# Formative delay from successive Townsend generations: margin comments

**The result.** A voltage step is applied at $t=0$ to a gap whose cathode emits seed electrons at a steady rate. Each ion-feedback generation lasts $T$ and multiplies the current by $q>1$. The ion current reaching the cathode attains the gain $G$ after

$$t=T\,\frac{\ln[1+(q-1)G]}{\ln q},\tag{1}$$

and in the joint limit $q\to1^+$, $(q-1)G\to\infty$,

$$t\simeq T\,\frac{\ln[(q-1)G]}{q-1},\tag{2}$$

where $\simeq$ means that the ratio of the two sides tends to 1.

## Comment 1. "Gain": which current, and relative to what?

Formula (1) needs a definition of gain, because two currents at the cathode differ by one generation.

Let $S$ be the number of seed electrons released per unit time from $t=0$ on. Let an electron that leaves the cathode produce $M$ ions in the gap, and let each ion that returns release $\gamma$ electrons on average. Electron flight times are set to zero, and every ion arrives a time $T$ after its parent electron left the cathode.

In a uniform field with ionisation coefficient $\alpha$ and gap $d$, one electron becomes $e^{\alpha d}$ electrons at the anode. Each added electron leaves one ion behind, so

$$M=e^{\alpha d}-1,\qquad q=\gamma M=\gamma\left(e^{\alpha d}-1\right).$$

Let $J(t)$ be the number of ions that arrive at the cathode per unit time. The seed electrons alone, without feedback, would give $J=MS$ after the first transit. The gain is defined as

$$g(t)=\frac{J(t)}{MS}.$$

Thus $g=0$ before $t=T$, and $g=1$ when the first ions arrive.

The electron emission rate is $S+\gamma J$. Divided by $S$, it is $1+qg$. If $g$ has the value $(q^n-1)/(q-1)$, as derived below for $t=nT$, then

$$1+qg=1+\frac{q^{n+1}-q}{q-1}=\frac{q^{n+1}-1}{q-1}.$$

This is the ion gain of the next generation. A gain defined by electron emission is therefore reached one $T$ earlier, and its formula is (1) minus $T$. The limit (2) is the same for both definitions, because $t/T$ grows without bound there.

## Comment 2. First derivation: count the ancestors

This route follows each seed electron and its descendants.

A seed electron released at time $t'$ produces $M$ ions, which arrive at $t'+T$. They release $\gamma M=q$ electrons. Those electrons produce $qM$ ions, which arrive at $t'+2T$. By induction, generation $j$ brings $Mq^{j-1}$ ions to the cathode at $t'+jT$, with $j=1,2,3,\dots$

Now fix an observation time $t$. Ions of generation $j$ that arrive at $t$ descend from seeds released at $t-jT$. Such seeds exist if $t-jT\ge0$, that is, if $j\le t/T$. Let $n$ be the largest whole number not above $t/T$. The seed rate is constant, so the contributions add to

$$J(t)=MS\sum_{j=1}^{n}q^{j-1}.$$

To evaluate the sum, call it $\Sigma$ and multiply by $q$. The difference $q\Sigma-\Sigma$ cancels all terms but the last of $q\Sigma$ and the first of $\Sigma$, which leaves $q^n-1$. Hence

$$g(t)=\frac{q^n-1}{q-1},\qquad nT\le t<(n+1)T.\tag{3}$$

The gain is a staircase that rises at each multiple of $T$. Set its height equal to $G$:

$$q^n=1+(q-1)G,\qquad n=\frac{\ln[1+(q-1)G]}{\ln q}.$$

The step of height $G$ begins at $t=nT$, which is (1).

**The limit.** Write $x=(q-1)G$ and take $x>1$. The ratio of (2) to (1) is

$$\rho=\frac{\ln q}{q-1}\;\frac{\ln x}{\ln(1+x)}.$$

For $q>1$, integration of $1/y$ from 1 to $q$ gives

$$\frac{q-1}{q}<\ln q<q-1,$$

since the integrand lies between $1/q$ and 1. In the same way $\ln(1+x)-\ln x=\ln(1+1/x)<1/x$. Therefore

$$\frac1q\left[1-\frac{1}{x\ln(1+x)}\right]<\rho<1.\tag{4}$$

As $q\to1^+$ and $x\to\infty$, the lower bound tends to 1, so $\rho\to1$. This proves (2). The upper bound adds that (2) lies below (1) whenever $x>1$.

## Comment 3. Second derivation: poles of the delay equation

This route never separates the current into generations. It uses a balance for the total current, and finds the solution from its Laplace transform.

Ions that arrive at $t$ were produced by electrons that left the cathode at $t-T$. Those electrons came from the seed and from ions arriving at that same earlier time:

$$J(t)=M\left[S+\gamma J(t-T)\right]\quad(t\ge T),\qquad J(t)=0\quad(t<T).$$

Divide by $MS$ and use the scaled time $\tau=t/T$. With $g$ now written as a function of $\tau$,

$$g(\tau)=\Theta(\tau-1)+q\,g(\tau-1),\tag{5}$$

where $\Theta$ is 0 for negative argument and 1 otherwise.

**The transform exists.** Put $h=q^{-\tau}g$. Equation (5) gives $h(\tau)\le h(\tau-1)+1$, with $h=0$ for $\tau<1$. So $h\le\tau$ for $\tau\geq0$, and $g\le\tau q^{\tau}$. The integral

$$\hat g(z)=\int_0^\infty g(\tau)e^{-z\tau}\,d\tau$$

converges for $\operatorname{Re}z>\ln q$. Transforming (5) gives $\hat g=e^{-z}/z+qe^{-z}\hat g$, hence

$$\hat g(z)=\frac{1}{z\,(e^{z}-q)}.$$

**The inversion.** Equation (5) makes $g$ constant between whole values of $\tau$. At any other $\tau>0$ the inversion theorem therefore gives

$$g(\tau)=\lim_{m\to\infty}\frac{1}{2\pi i}\int_{c-i(2m+1)\pi}^{c+i(2m+1)\pi}\frac{e^{z\tau}}{z(e^z-q)}\,dz,\qquad c>\ln q.$$

Close the path to the left with a rectangle.

- On its horizontal sides $z=y\pm i(2m+1)\pi$, so $e^z=-e^y$ and $|e^z-q|=q+e^y>q$. Each side contributes at most $e^{c\tau}/[q\tau(2m+1)\pi]$ to the integral, which vanishes as $m\to\infty$.
- On its left side $\operatorname{Re}z=-R$ with $R>0$, so $|z|\ge R$ and $|e^z-q|>q-1$. The contribution is at most $2(2m+1)\pi e^{-R\tau}/[R(q-1)]$, which vanishes as $R\to\infty$ at fixed $m$.

Take $R\to\infty$ first and $m\to\infty$ second. What remains is the sum of residues.

**The residues.** The poles are $z=0$ and $z_k=\ln q+2\pi ik$ for every integer $k$. The derivative of the denominator is $e^z-q+ze^z$. It equals $1-q$ at $z=0$ and $qz_k$ at $z_k$, so all poles are simple and

$$g(\tau)=-\frac{1}{q-1}+\sum_{k=-\infty}^{\infty}\frac{e^{z_k\tau}}{q\,z_k},\tag{6}$$

with the sum taken symmetrically in $k$.

Write $\tau=n+\theta$ with $n$ a whole number and $0<\theta<1$. Since $e^{2\pi ikn}=1$,

$$\sum_k\frac{e^{z_k\tau}}{qz_k}=q^{\,n+\theta-1}\sum_k\frac{e^{2\pi ik\theta}}{\ln q+2\pi ik}.$$

The last sum is a Fourier series. The function $q^{-\theta}$ on $0<\theta<1$ has the coefficients

$$\int_0^1q^{-\theta}e^{-2\pi ik\theta}\,d\theta=\frac{1-1/q}{\ln q+2\pi ik}.$$

It is smooth inside the interval, so its series converges to it there. Hence

$$\sum_k\frac{e^{2\pi ik\theta}}{\ln q+2\pi ik}=\frac{q^{-\theta}}{1-1/q}=\frac{q^{\,1-\theta}}{q-1}.\tag{7}$$

The powers of $q^\theta$ cancel, and (6) becomes

$$g=\frac{q^n-1}{q-1},\qquad n<\tau<n+1.$$

Because $\Theta(0)=1$, equation (5) gives $g$ at $\tau=n$ the value just after the step. The height $G$ is thus first reached at $\tau=n$ with $q^n=1+(q-1)G$. This is (1) again.

**The limit from one pole.** The real pole $k=0$ contributes $q^{\tau-1}/\ln q$ to (6). By (7), the sum over all $k$ equals this term times

$$\lambda=\frac{q^{1-\theta}\ln q}{q-1}.$$

The inequality for $\ln q$ in Comment 2 places $\lambda$ between $1/q$ and $q$. Setting $g=G$ in (6) gives

$$1+(q-1)G=q^{\tau-1}\,\frac{q-1}{\ln q}\,\lambda .$$

Take logarithms and divide by $\ln q$:

$$\tau=1+\frac{\ln[1+(q-1)G]}{\ln q}-\frac{1}{\ln q}\ln\frac{q-1}{\ln q}-\frac{\ln\lambda}{\ln q}.$$

The factor $(q-1)/\ln q$ lies between 1 and $q$, so each of the last two terms is at most 1 in magnitude. The second term grows without bound in the joint limit, and it sets $\tau$. There $\ln q/(q-1)\to1$ and $\ln[1+(q-1)G]/\ln[(q-1)G]\to1$, which yields (2). The quantity $q-1$ in the denominator of (2) is thus the growth exponent per generation, taken to first order.

## Comment 4. What each route assumes

Both routes share these premises:

- the voltage is constant after the step, and the ions do not alter the field, so $\alpha$, $\gamma$ and $T$ stay constant;
- the seed rate $S$ is constant from $t=0$, and no ions arrive before $t=T$;
- electrons cross the gap in zero time, and every ion has the same delay $T$;
- ions are the sole source of feedback;
- $J$ is a mean rate, so fluctuations in the number of electrons are left out.

**The ancestor count** assumes that descendants of different seeds do not influence each other. Their currents can then be added. It needs a finite sum and no condition on $q$ up to the division by $q-1$. At $q=1$ the sum is $n$, and the delay for gain $G$ is $TG$. If the multiplier changes from one generation to the next and is the same for all seeds at equal generation number, the power $q^{j-1}$ is replaced by a product of multipliers, and the count still works.

**The pole sum** assumes a linear balance for the total current with coefficients that do not depend on time. That property turns the delay into the factor $e^{-z}$. The route also uses the inversion theorem, and it takes $q>1$ to separate the real growth pole from the pole at zero. It does not need a common value of the delay in order to set up the transform, which Comment 7 exploits.

## Comment 5. "Reaches gain G": what if the generation number is not whole?

Let $N$ denote the right side of (1) divided by $T$. For a general $G$ it is not a whole number, while the gain (3) rises in steps. The staircase first equals or exceeds $G$ at the smallest whole number $n\ge N$. The actual threshold time is therefore $nT$, which exceeds (1) by less than $T$. Formula (1) is exact at the step heights and joins them by a smooth curve.

## Comment 6. Why the 1 inside the logarithm, and why a steady seed?

The 1 records the start from zero gain. At fixed $G$, let $q\to1$. Then $\ln[1+(q-1)G]\to(q-1)G$ and $\ln q\to q-1$ to first order, so (1) tends to $TG$. Each generation adds one unit of gain. Formula (2) cannot give this limit: once $(q-1)G<1$ its logarithm is negative. Closeness of $q$ to 1 is therefore not enough, and the condition on $(q-1)G$ is needed as well.

For $0<q<1$ the sum in Comment 2 tends to $1/(1-q)$. A larger gain is never reached, and the argument $1-(1-q)G$ of the logarithm is then negative.

A single burst of seed electrons at $t=0$ obeys another law. Its ions arrive in bursts at $t=jT$, in numbers proportional to $q^{j-1}$. Relative to the first arrival, the gain $G$ is reached at

$$t_{\rm burst}=T\left[1+\frac{\ln G}{\ln q}\right].$$

The steady-seed sum contains this same term $q^{n-1}$ plus positive terms for $n>1$. The steady seed thus never reaches a gain $G>1$ later than the burst does.

## Comment 7. "Lasts T": which T, if ions are born throughout the gap?

An electron avalanche that starts at the cathode, $x=0$, contains $e^{\alpha x}$ electrons at distance $x$. It creates $\alpha e^{\alpha x}dx$ ions between $x$ and $x+dx$. If all ions drift at speed $w$, those ions need the time $x/w$ to return. The delays are spread from 0 to $d/w$, and their mean is

$$\bar r=\frac{1}{w}\,\frac{\int_0^d x\,\alpha e^{\alpha x}dx}{e^{\alpha d}-1}
=\frac dw\left[\frac{1}{1-e^{-\alpha d}}-\frac{1}{\alpha d}\right].\tag{8}$$

Let $k(r)$ be the normalised distribution of delays. Without the seed term, the balance reads $J(t)=q\int k(r)J(t-r)\,dr$. An exponential $e^{st}$ satisfies it if

$$q\int_0^{d/w}k(r)e^{-sr}\,dr=1.\tag{9}$$

For real $s$ the left side falls steadily from $q$ at $s=0$ towards 0, so there is one positive root. Expanding (9) to first order in $s$ gives $q(1-s\bar r)=1$, hence $s=(q-1)/\bar r$ to first order in $q-1$. A single delay gives $s=\ln q/T$, which agrees to this order if $T=\bar r$. The mean delay is therefore the value of $T$ that preserves the growth rate near $q=1$.

The sign of the correction follows as well. The exponential is convex, so the average of $e^{-sr}$ exceeds $e^{-s\bar r}$. Equation (9) then requires $e^{-s\bar r}<1/q$, or $s>\ln q/\bar r$. At equal mean delay and equal $q$, the spread makes growth faster.

## Comment 8. A pulsed hydrogen gap in numbers

Consider a model of a pulsed direct-current reactor filled with hydrogen at $p=$ 2 Torr. All other parameters are assumed, so the results belong to the model:

- gap $d=$ 2 cm and voltage $V=$ 400 V;
- ionisation coefficient $\alpha=Ap$ with $A=$ 1.25 cm$^{-1}$ Torr$^{-1}$ at this reduced field $V/(pd)$;
- ion drift speed $w=KV/(pd)$ with $K=$ 8000 cm$^2$ Torr V$^{-1}$ s$^{-1}$;
- electron yield per ion $\gamma=$ 0.007;
- target gain $G=$ 10⁶.

The avalanche exponent is $\alpha d=$ 5, and one electron makes 147 ions. This gives $q=$ 1.0319. The drift speed is 8000 m/s. With $T=\bar r$ from (8), one generation lasts 2.02 µs.

Formula (1) then gives $N=$ 330.3 generations and a delay of 666 µs. The staircase crosses the target at generation 331. Formula (2) gives 656 µs, a fraction 0.984 of the value from (1). A single burst with the same $T$ and $q$ would need 890 µs.

The next table changes the assumed yield and keeps every other input. Its last two columns are $t/T$.

| $\gamma$ | $q$ | from (1) | from (2) |
|---|---|---|---|
| 0.007 | 1.032 | 330 | 325 |
| 0.008 | 1.179 | 73.3 | 67.5 |
| 0.01 | 1.474 | 33.7 | 27.6 |

Over the yields in the table, a larger yield shortens the delay and widens the relative gap between the two formulas. The expression for $\rho$ in Comment 2 shows the source of that gap: with $(q-1)G$ large, the ratio of the two tends to $\ln q/(q-1)$, which falls below 1 as $q$ moves away from 1.

The ratio $\rho$ climbs from zero at $(q-1)G=1$ and then levels off below 1, at a height that is lower for a larger yield. It is plotted against $(q-1)G$ for the three yields of the table, with $\alpha d=$ 5 and each $q$ held fixed while $G$ varies. Only a large $(q-1)G$ together with a $q$ close to 1 brings the two formulas together.

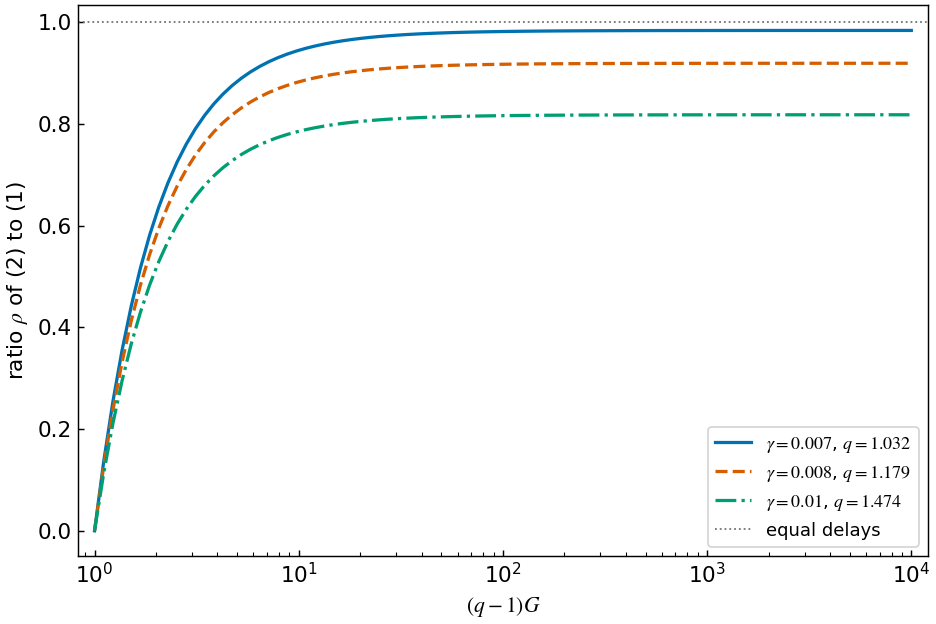

